Start with panel (a). A two-level system with gap $\Delta$ sits in its ground state $|0\rangle$ when a coupling of strength $W=0.75\,\Delta$ is switched on at $t=0$:

$$H=-\tfrac{\Delta}{2}\sigma_z-\tfrac{W}{2}f(t)\,\sigma_x .$$

The three rows differ only in how the coupling is removed, and every marker lies before any removal begins. The true average $\langle\sigma_x\rangle$ at a given marker is therefore the same in all three rows.

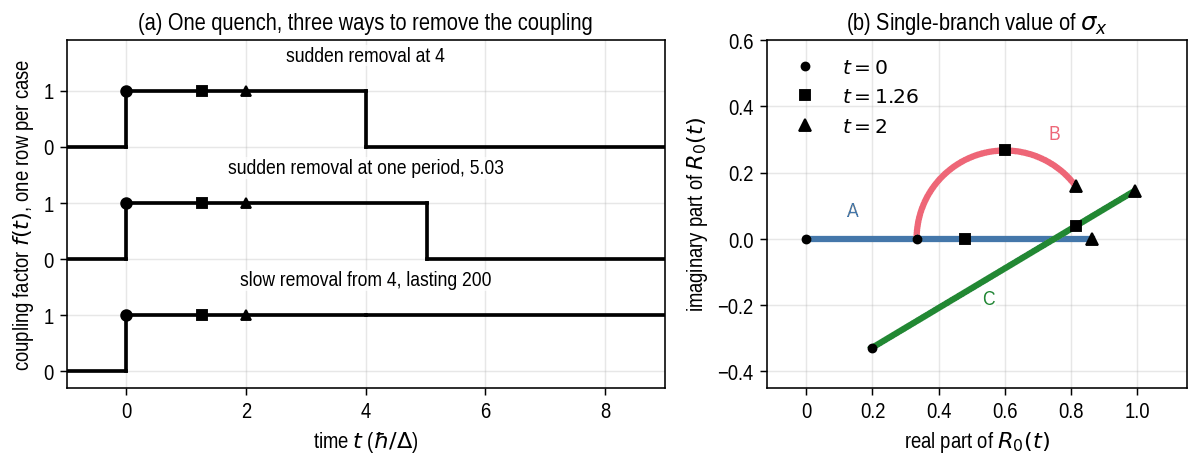

Panel (b) shows a different quantity, computed exactly for this closed model. It is the value that time-ordered perturbation theory on a single forward branch converges to:

$$R_0(t)=\frac{\langle 0|U\,\sigma_x(t)|0\rangle}{\langle 0|U|0\rangle}.$$

Here $U$ is the entire evolution, removal included, and $\sigma_x(t)$ is the Heisenberg operator. Read off the circles and squares, to about 0.02:

| marker | A | B | C |
|---|---|---|---|
| circle, $t=0$ | 0.00 | 0.33 | $0.20-0.33i$ |
| square, $t=1.26$ | 0.48 | $0.60+0.27i$ | $0.82+0.04i$ |

**Which path is the true average?** At $t=0$ the state is still $|0\rangle$, where $\langle\sigma_x\rangle=0$. Only one path starts there, and it stays on the real axis, as the average of a Hermitian operator must. It belongs to the middle row of (a): after one full precession period $U=-1$, the sign cancels in the ratio, and $R_0$ is the average itself.

**How far off are the others?** Take distances from A in the complex plane, and divide each by the quantum spread of $\sigma_x$. Since $\sigma_x^2=1$, that spread is $\sqrt{1-\langle\sigma_x\rangle^2}$, and column A supplies it.

| marker | spread | distance B–A | divided by spread | distance C–A | divided by spread |
|---|---|---|---|---|---|
| circle | 1.00 | 0.33 | 0.33 | 0.39 | 0.39 |
| square | 0.88 | 0.30 | 0.34 | 0.34 | 0.39 |

One path is an arc and the other a straight line, yet each has its own constant quotient, within reading error.

**Why a constant?** Split $\sigma_x(t)|0\rangle$ into a part along $|0\rangle$, which gives the true average, and a part along $|1\rangle$, whose length is the spread. The second part enters $R_0$ multiplied by $\langle0|U|1\rangle/\langle0|U|0\rangle$, a number that does not contain $t$. If $P_1$ is the probability of ending in $|1\rangle$, unitarity fixes its magnitude:

$$\frac{|R_0-\langle\sigma_x\rangle|}{\text{spread}}=\sqrt{\frac{P_1}{1-P_1}} .$$

With more than two levels, the right-hand side is only an upper bound.

**What does the constant identify?** Inverting the formula gives $P_1\approx0.10$ for B and $0.13$ for C. Compare these with the two remaining rows of (a). Slow removal preserves the populations created by the quench, so

$$P_1=\tfrac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+W^2}}\right)=\tfrac12(1-0.8)=0.10 .$$

Sudden removal at 4 interrupts a precession of frequency 1.25, in units of $\Delta/\hbar$, and leaves

$$P_1=0.6^2\sin^2(1.25\times4/2)=0.13 .$$

So B is the slow removal and C the sudden one. Paths drawn only up to $t=2$ have revealed how likely the system is to be excited after the coupling has gone.

**Now use the triangles.** Read the real part $x$ of the triangle on A and form $\sqrt{1-x^2}$. One third of the result should be the distance to B's triangle, and 0.39 of it the distance to C's. Both distances are about half what they were at the circles. The final excitation probabilities have not changed; the state has moved closer to an eigenstate of $\sigma_x$, leaving less spread for the error to act on.

The square root also sets the scale of the damage: in B, a final excitation probability of one in ten shifts the value at $t=0$ by a third of the largest value $\sigma_x$ can take.